\noindent A feature of width $w=P/(2n)$, printed by thresholding the image
\begin{equation}\label{eq:image}
I(x)=1+V\cos\frac{2\pi x}{P},\qquad 0<V\le 1,
\end{equation}
has the normalised image log slope
\begin{equation}\label{eq:main}
N_\pm=\frac{\pi V}{n}\,
\frac{\sin\frac{\pi}{2n}}{1\pm V\cos\frac{\pi}{2n}} .
\end{equation}
Here and in every later double sign, the upper sign belongs to a bright trench and the lower sign to a dark line.

The premises are these. The pattern is one-dimensional and infinitely periodic, $P$ is the pitch of one exposure, and the positive integer $n$ is the number of exposures. The contrast is $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. Since $I$ has mean value 1, the local dose is $E\,I(x)$, where $E$ is the dose averaged over a period. The resist has a sharp threshold $E_{\rm th}$. Unless stated otherwise it is of positive tone, so that it is removed where $E\,I>E_{\rm th}$, and the etch copies its edges without shifting them. The log slope $g$ and the normalised log slope $N$ are defined by
\begin{equation}\label{eq:def}
g=\left|\frac{d\ln I}{dx}\right|_{\rm edge},\qquad N=w\,g ,
\end{equation}
where $w$ is the target width of the finished feature.

\paragraph{Problem 1, beside ``width $P/(2n)$'': which pitch is meant?}
A finished pattern of equal lines and trenches has pitch $p$. It is shared among $n$ exposures, each carrying every $n$th feature. Express the feature width through $P$. Can the $n$ images be added, with equal doses, in one resist layer?

\emph{Solution.} Keeping every $n$th feature multiplies the pitch by $n$ and leaves the width unchanged:
\begin{equation}\label{eq:geom}
P=np,\qquad w=\frac p2=\frac{P}{2n},\qquad
\theta\equiv\frac{2\pi}{P}\,\frac w2=\frac{\pi}{2n}.
\end{equation}
The angle $\theta$ is the phase through which the cosine advances between the centre of a feature and its edge. It contains the half-width, and it lies in $0<\theta\le\pi/2$.

Successive exposures are displaced by $P/n$. A resist that adds their doses receives a total proportional to
\begin{equation}
\sum_{k=0}^{n-1}I\Bigl(x-\frac{kP}{n}\Bigr)
=n+V\,{\rm Re}\Bigl[e^{2\pi ix/P}\sum_{k=0}^{n-1}q^k\Bigr],
\qquad q=e^{-2\pi i/n}.
\end{equation}
For $n\ge2$ we have $q\ne1$ and $q^n=1$, so the geometric sum $(1-q^n)/(1-q)$ vanishes. The total dose is uniform and prints no edge. In litho-etch splitting the threshold is applied before the patterns are combined: each image is developed in a fresh resist layer and etched, and the finished pattern is the union of the $n$ sets of features. Every edge is then set by a single image of pitch $P$.

\paragraph{Problem 2, beside ``the image'': what fixes $V$?}
A thin mask, described at wafer scale, has amplitude transmission 1 over a fraction $f$ of each period, centred on $x=0$, and 0 elsewhere, with $0<f<1$. It is lit by a scalar plane wave of wavelength $\lambda$ and direction sine $-\lambda/(2P)$. An ideal lens in focus passes the orders whose direction sine is smaller in modulus than its numerical aperture ${\rm NA}$. Find when the image has the form \eqref{eq:image}, and find $V$ after a Gaussian blur of standard deviation $\sigma$.

\emph{Solution.} The Fourier coefficients of the mask are $c_0=f$ and $c_m=\sin(\pi mf)/(\pi m)$ for $m\ne0$. Order $m$ has direction sine $(m-\frac12)\lambda/P$. Orders 0 and 1 pass, and all others are stopped, when
\begin{equation}\label{eq:range}
\frac{\lambda}{2\,{\rm NA}}<P<\frac{3\lambda}{2\,{\rm NA}} .
\end{equation}
For a pitch below the left-hand bound, neighbouring orders differ in direction sine by more than $2\,{\rm NA}$. At most one of them then passes, whatever the direction of illumination, and the intensity is uniform.

Inside the range \eqref{eq:range} the intensity is
\begin{equation}
\bigl|c_0e^{-i\pi x/P}+c_1e^{i\pi x/P}\bigr|^2
=c_0^2+c_1^2+2c_0c_1\cos\frac{2\pi x}{P}.
\end{equation}
Division by the mean gives \eqref{eq:image} with a contrast $V_0$. Convolution with a Gaussian of unit area leaves the constant unchanged and multiplies a cosine of wavenumber $K$ by $e^{-K^2\sigma^2/2}$. With $K=2\pi/P$,
\begin{equation}\label{eq:V}
V=V_0\,e^{-2\pi^2\sigma^2/P^2},\qquad
V_0=\frac{2c_0c_1}{c_0^2+c_1^2}.
\end{equation}
Both coefficients are positive and $(c_0-c_1)^2\ge0$, so $0<V\le1$. For $f=1/2$, $V_0=4\pi/(\pi^2+4)$. From here on $I$ denotes the blurred image, on which the threshold acts.

\paragraph{Problem 3, beside ``thresholding'': where has the dose gone?}
Equation \eqref{eq:main} contains no dose. Find the dose that prints a given width $b$, and the width that results when this dose is in error by a fraction $\varepsilon$.

\emph{Solution.} Measure $u$ from the centre of the feature. A bright trench is centred on a maximum, so $u=x$. A dark line is centred on a minimum, so $u=x-P/2$, and this shift reverses the sign of the cosine:
\begin{equation}\label{eq:centred}
I_\pm(u)=1\pm V\cos\frac{2\pi u}{P}.
\end{equation}
The edges lie at $|u|=b/2$, that is, at the phase $\varphi=\pi b/P$ with $0<\varphi<\pi$. Setting the local dose there equal to the threshold gives
\begin{equation}\label{eq:dose}
E_\pm(\varphi)=\frac{E_{\rm th}}{1\pm V\cos\varphi}.
\end{equation}
The cosine decreases throughout this interval, so each width belongs to one dose. Prescribing the width has therefore already fixed the dose. A higher dose widens a bright feature and narrows a dark one.

Let the nominal edge phase be $\varphi_0$ and the actual dose $(1+\varepsilon)E_\pm(\varphi_0)$. The edge condition becomes $1\pm V\cos\varphi=(1\pm V\cos\varphi_0)/(1+\varepsilon)$, whence
\begin{equation}\label{eq:width}
b(\varepsilon)=\frac{P}{\pi}\arccos
\frac{\cos\varphi_0\mp\varepsilon/V}{1+\varepsilon},
\end{equation}
as long as the argument lies between $-1$ and 1. A bright trench with $\varphi_0=\theta$ closes when the argument reaches 1, which happens at $\varepsilon=-\varepsilon_c$ with
\begin{equation}\label{eq:close}
\varepsilon_c=\frac{V(1-\cos\theta)}{1+V}.
\end{equation}

A negative-tone resist is one that remains where $E\,I>E_{\rm th}$. Its edge condition is again \eqref{eq:dose}, but the dark feature now becomes a trench. The double sign thus follows the brightness of the feature in the image, for either tone.

\paragraph{Problem 4, beside ``log slope'': the differentiation.}
Find $g$ for an edge at any phase $\varphi$, and obtain \eqref{eq:main}.

\emph{Solution.} From \eqref{eq:centred},
\begin{equation}
\frac{dI_\pm}{du}=\mp\frac{2\pi V}{P}\sin\frac{2\pi u}{P}.
\end{equation}
At either edge the modulus of this slope is $(2\pi V/P)\sin\varphi$, the same for bright and dark features. Dividing by the intensity at the edge gives
\begin{equation}\label{eq:g}
g_\pm(\varphi)=\frac{2\pi V}{P}\,\frac{\sin\varphi}{1\pm V\cos\varphi}.
\end{equation}
A feature printed at its target width has $b=w$ and $\varphi=\theta$. Multiplying by $w$ and using $2\pi w/P=2\theta$, we find
\begin{equation}\label{eq:theta}
N_\pm=\frac{2V\theta\sin\theta}{1\pm V\cos\theta}.
\end{equation}
With $\theta=\pi/(2n)$ this is \eqref{eq:main}. The factor $\pi/n$ comes from normalising to a narrow width, the sine from the slope at the edge, and the denominator from the intensity at the edge. The pitch has cancelled, apart from its effect on $V$. For $n=1$ the edge lies at the mean intensity, and both signs give $N=\pi V$.

\paragraph{Problem 5, beside ``normalised'': what does $N$ measure?}
Relate $N$ to the change of width with dose. Then find the range of doses that keeps the width within a fraction $t$ of $w$, where $0<t<1$.

\emph{Solution.} Take the logarithm of \eqref{eq:dose} and differentiate, using $d\varphi/db=\pi/P$:
\begin{equation}
\frac{d\ln E_\pm}{db}
=\pm\frac{\pi V}{P}\,\frac{\sin\varphi}{1\pm V\cos\varphi}
=\pm\frac{g_\pm}{2}.
\end{equation}
To first order in the dose error the width therefore changes by
\begin{equation}\label{eq:sens}
\Delta w=\pm\frac{2\varepsilon}{g_\pm},\qquad
\frac{\Delta w}{w}=\pm\frac{2\varepsilon}{N_\pm}.
\end{equation}
The factor 2 counts the two edges, each of which moves by $|\varepsilon|/g$.

A width change $tw$ is a change $t\theta$ of the edge phase. Define the exposure latitude $\Lambda$ as the full permitted range of doses divided by the nominal dose:
\begin{equation}\label{eq:lat}
\Lambda=\frac{\bigl|E_\pm(\varphi_0+t\theta)-E_\pm(\varphi_0-t\theta)\bigr|}
{E_\pm(\varphi_0)}=tN+O(t^3).
\end{equation}
In the Taylor expansion of the difference the even powers of $t$ cancel. The linear term is $2t\theta\,|d\ln E/d\varphi|=2t\theta\,Pg/(2\pi)=t\,wg$, which is the last form. For a feature printed at its target width, $\varphi_0=\theta$ and $N=N_\pm$.

\paragraph{Problem 6, beside the double sign: what does the dark feature cost?}
Compare bright and dark features of equal width at equal $V$ and equal $E_{\rm th}$.

\emph{Solution.} Equations \eqref{eq:theta} and \eqref{eq:dose} contain the same denominators, so
\begin{equation}\label{eq:ratio}
\frac{N_-}{N_+}=\frac{1+V\cos\theta}{1-V\cos\theta}
=\frac{E_-(\theta)}{E_+(\theta)}.
\end{equation}
For $n\ge2$, $\cos\theta>0$ and the ratio exceeds 1. The dark feature has the larger log slope, and it needs a mean dose that is larger by the same factor. The reason is that the local dose at both edges is $E_{\rm th}$, so that $g=E\,|dI/dx|/E_{\rm th}$, while $|dI/dx|$ is common to both.

Taking reciprocals in \eqref{eq:theta} separates the contrast from the sign:
\begin{equation}\label{eq:recip}
\frac{1}{N_\pm}=\frac{1}{2V\theta\sin\theta}\pm\frac{\cot\theta}{2\theta}.
\end{equation}
Raising $V$ lowers the first term and so raises both log slopes. The difference $1/N_+-1/N_-=(\cot\theta)/\theta$ does not depend on $V$. By \eqref{eq:sens}, a gain in contrast therefore leaves unchanged the amount by which the bright feature's dose sensitivity $|\Delta w/(w\varepsilon)|$ exceeds that of the dark one.

\paragraph{Problem 7, beside ``$n$'': how far can the features be narrowed?}
Find the largest log slopes that any contrast allows, the dependence on $n$ at fixed $V$, and the condition under which a narrow dark line exceeds the value $\pi V$ of $n=1$.

\emph{Solution.} By \eqref{eq:recip} the largest values occur at $V=1$. The half-angle identities $\sin\theta/(1+\cos\theta)=\tan(\theta/2)$ and $\sin\theta/(1-\cos\theta)=\cot(\theta/2)$ give
\begin{equation}\label{eq:bounds}
N_+\le\frac{\pi}{n}\tan\frac{\pi}{4n},\qquad
N_-\le\frac{\pi}{n}\cot\frac{\pi}{4n}<4 .
\end{equation}
The last inequality follows from $\tan y>y$ for $0<y<\pi/2$.

For the bright trench, the numerator of \eqref{eq:theta} increases with $\theta$ and the denominator decreases. Hence $N_+$ falls with every increase of $n$ at fixed $V$. For large $n$ we put $\sin\theta\simeq\theta$ and $\cos\theta\simeq1$ and obtain the leading term
\begin{equation}\label{eq:large}
N_\pm\simeq\frac{\pi^2V}{2n^2(1\pm V)},
\end{equation}
where the lower sign requires $V<1$.

At $V=1$ the dark line instead approaches $N_-=4$, by \eqref{eq:bounds}. Near its centre the image is $I_-\simeq(1-V)+2\pi^2Vu^2/P^2$. If the constant term vanishes, the image is a parabola with log slope $2/u$, which equals $4/w$ at the edge. If it does not vanish, it dominates the edge intensity once the line is narrow enough, and \eqref{eq:large} applies. The limits $V\to1$ and $n\to\infty$ thus do not commute for the dark line.

Finally, $N_->\pi V$ is equivalent to $(\sin\theta)/n>1-V\cos\theta$. For $n\ge2$ this means
\begin{equation}\label{eq:star}
V>V_*=\frac{1-(\sin\theta)/n}{\cos\theta},
\end{equation}
and $V_*=\sqrt2-\frac12$ for $n=2$. These comparisons hold $V$ fixed. If the finished pitch $p$ is held fixed instead, $P=np$ changes with $n$; then \eqref{eq:range} has to be checked and \eqref{eq:V} evaluated for each $n$.

\paragraph{Problem 8, beside ``$w$'': printed width or finished width?}
A bright trench is printed at a width $b>w$, and the etch narrows it by a fixed amount that does not depend on the printed width. Which log slope governs the finished trench? Evaluate it for $b=P/2$.

\emph{Solution.} A fixed narrowing passes every change of the printed width on to the finished width. Equations \eqref{eq:sens} and \eqref{eq:lat} therefore hold with $\varphi_0=\pi b/P$ and $N=w\,g_+(\varphi_0)$. The slope is taken at the printed edge, and it is multiplied by the finished width. From \eqref{eq:g},
\begin{equation}
\frac{dg_+}{d\varphi}=\frac{2\pi V}{P}\,
\frac{\cos\varphi+V}{(1+V\cos\varphi)^2}.
\end{equation}
For $V<1$ the log slope rises with the printed width up to a maximum at $\cos\varphi=-V$, which lies beyond $\varphi=\pi/2$. Widening the printed trench from $w$ to $P/2$ is thus a gain. At $\varphi_0=\pi/2$ the dose is $E_{\rm th}$ and $g_+=2\pi V/P$, so
\begin{equation}\label{eq:bias}
N_{\rm etch}=\frac{\pi V}{n},\qquad
\frac{N_{\rm etch}}{N_+}=\frac{1+V\cos\theta}{\sin\theta}.
\end{equation}
For $n=2$ the gain is $\sqrt2+V$. Normalising to the printed width would give $\pi V$, and would overstate the first-order latitude of the finished trench by the factor $n$.

\paragraph{Problem 9, beside ``the number of exposures'': what lies between the trenches?}
For $n=2$, let the first exposure make trenches of width $w_1$ centred at $0$ and $P$. The second makes a trench of width $w_2$ centred at $P/2+\delta$, where $\delta$ is the overlay error. Each dose may be in error by up to $\varepsilon_0$ in either direction. How large may $|\delta|$ be if the walls between the trenches must stay within $\tau$ of the width $w$?

\emph{Solution.} The image is symmetric about each feature centre, so a dose error changes a width without moving the centre. Each wall is a distance between centres less two half-widths. With $P/2=2w$ and $\Delta w_j=w_j-w$, the two walls have widths
\begin{equation}
\begin{aligned}
s_1&=w+\delta-\tfrac12(\Delta w_1+\Delta w_2),\\
s_2&=w-\delta-\tfrac12(\Delta w_1+\Delta w_2).
\end{aligned}
\end{equation}
Overlay sets their difference, $s_1-s_2=2\delta$, and the doses set their mean. Since $b(\varepsilon)$ in \eqref{eq:width} is monotonic, the largest width error of one exposure is
\begin{equation}\label{eq:D}
D=\max\bigl\{|b(\varepsilon_0)-b(0)|,\ |b(-\varepsilon_0)-b(0)|\bigr\}.
\end{equation}
The largest wall error is $|\delta|+D$. It is reached in one of the two walls when both doses lie at the extreme that gives $D$. Provided $D\le\tau$, the permitted overlay error is
\begin{equation}\label{eq:overlay}
\delta_{\max}=\tau-D,\qquad D=\frac{2w\varepsilon_0}{N}+O(\varepsilon_0^2),
\end{equation}
where the expansion follows from \eqref{eq:sens}. A small log slope thus uses up tolerance that would otherwise be available for overlay.

\paragraph{Problem 10, the application: EUV double patterning.}
Trenches of width 9~nm are made in two exposures of pitch 36~nm. Take a model system with these assumed parameters: wavelength 13.5~nm, numerical aperture 0.33, open fraction $f=0.5$ and blur $\sigma=3$~nm. Assume also a width tolerance $t$ of 10\%, a dose error $\varepsilon_0$ of 2\% and a wall tolerance $\tau=1.5$~nm. Show that the pattern needs splitting and find the log slope of the bright trench. Then compare three routes that use the same image: (A) a bright trench printed at its finished width; (B) a bright trench printed at $P/2$ and narrowed by the etch; (C) a dark feature of the finished width in a negative-tone resist with the same threshold and blur.

\emph{Solution.} All values below are those of the model. The finished pitch is $p=18$~nm, and the bounds in \eqref{eq:range} are 20.5~nm and 61.4~nm. The finished pitch lies below the lower bound, so a mask of that pitch gives no modulation. The exposure pitch lies between the bounds, so its image has the form \eqref{eq:image}. Equation \eqref{eq:V} gives $V_0=0.906$ and a blur factor of 0.872, hence $V=0.790$.

With $n=2$ the edge phase is $\theta=\pi/4$, and \eqref{eq:main} becomes
\begin{equation}
N_\pm=\frac{\pi V}{2(\sqrt2\pm V)},\qquad
N_+=0.563,\qquad N_-=1.99.
\end{equation}
Equal lines and trenches printed from this image would have $\pi V=2.48$. The dark feature falls short of that value because $V$ is below $V_*=0.914$. By \eqref{eq:bounds}, even full contrast would raise $N_+$ no higher than 0.651. By \eqref{eq:close}, the bright trench of route A closes at an underdose of 12.9\%.

In route B the trench is printed 18~nm wide and narrowed by 9.0~nm, and its log slope follows from \eqref{eq:bias}. The table takes the doses from \eqref{eq:dose}, the latitudes from the unexpanded form of \eqref{eq:lat}, and the width errors $D$ from \eqref{eq:width} and \eqref{eq:D}. The first-order estimate of $D$ stands in the row above it.

\begin{center}
\begin{tabular}{lccc}
\hline
Route & A & B & C\\
\hline
$N$ & 0.563 & 1.24 & 1.99\\
$E/E_{\rm th}$ & 0.642 & 1 & 2.27\\
$\Lambda$ (\%) & 5.64 & 12.4 & 19.9\\
$2w\varepsilon_0/N$ (nm) & 0.639 & 0.290 & 0.181\\
$D$ (nm) & 0.673 & 0.296 & 0.183\\
$\delta_{\max}$ (nm) & 0.83 & 1.20 & 1.32\\
\hline
\end{tabular}
\end{center}

Route A needs the lowest dose and has the smallest latitude and the smallest overlay allowance. Route B raises the log slope by a factor of 2.20 for 1.56 times the dose. Route C raises the log slope and the dose by the same factor, 3.53, as \eqref{eq:ratio} requires. For the same 9~nm trenches, the permitted overlay error grows from 0.83~nm in route A to 1.20~nm in route B and 1.32~nm in route C.

How much would a better contrast help each route? The plot shows $N$ against $V$ for the three routes at fixed $n=2$, together with the value $\pi V$ of equal lines and trenches, and marks the model's contrast $V=0.790$. Route A reaches only 0.651 at full contrast and route B grows in proportion to $V$, while route C rises ever more steeply and overtakes $\pi V$ at $V_*=0.914$.

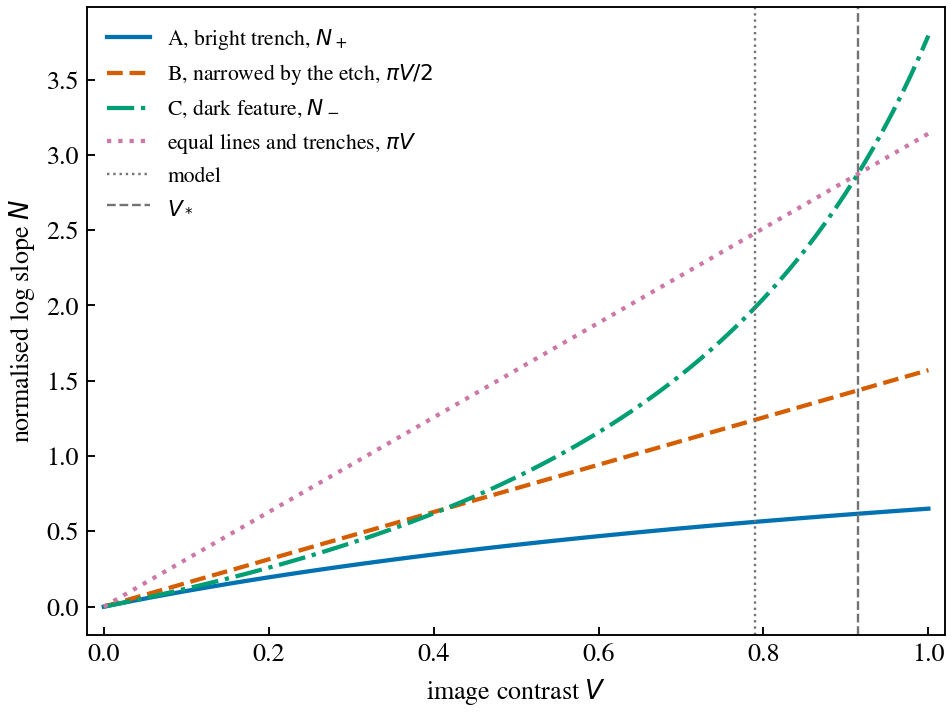

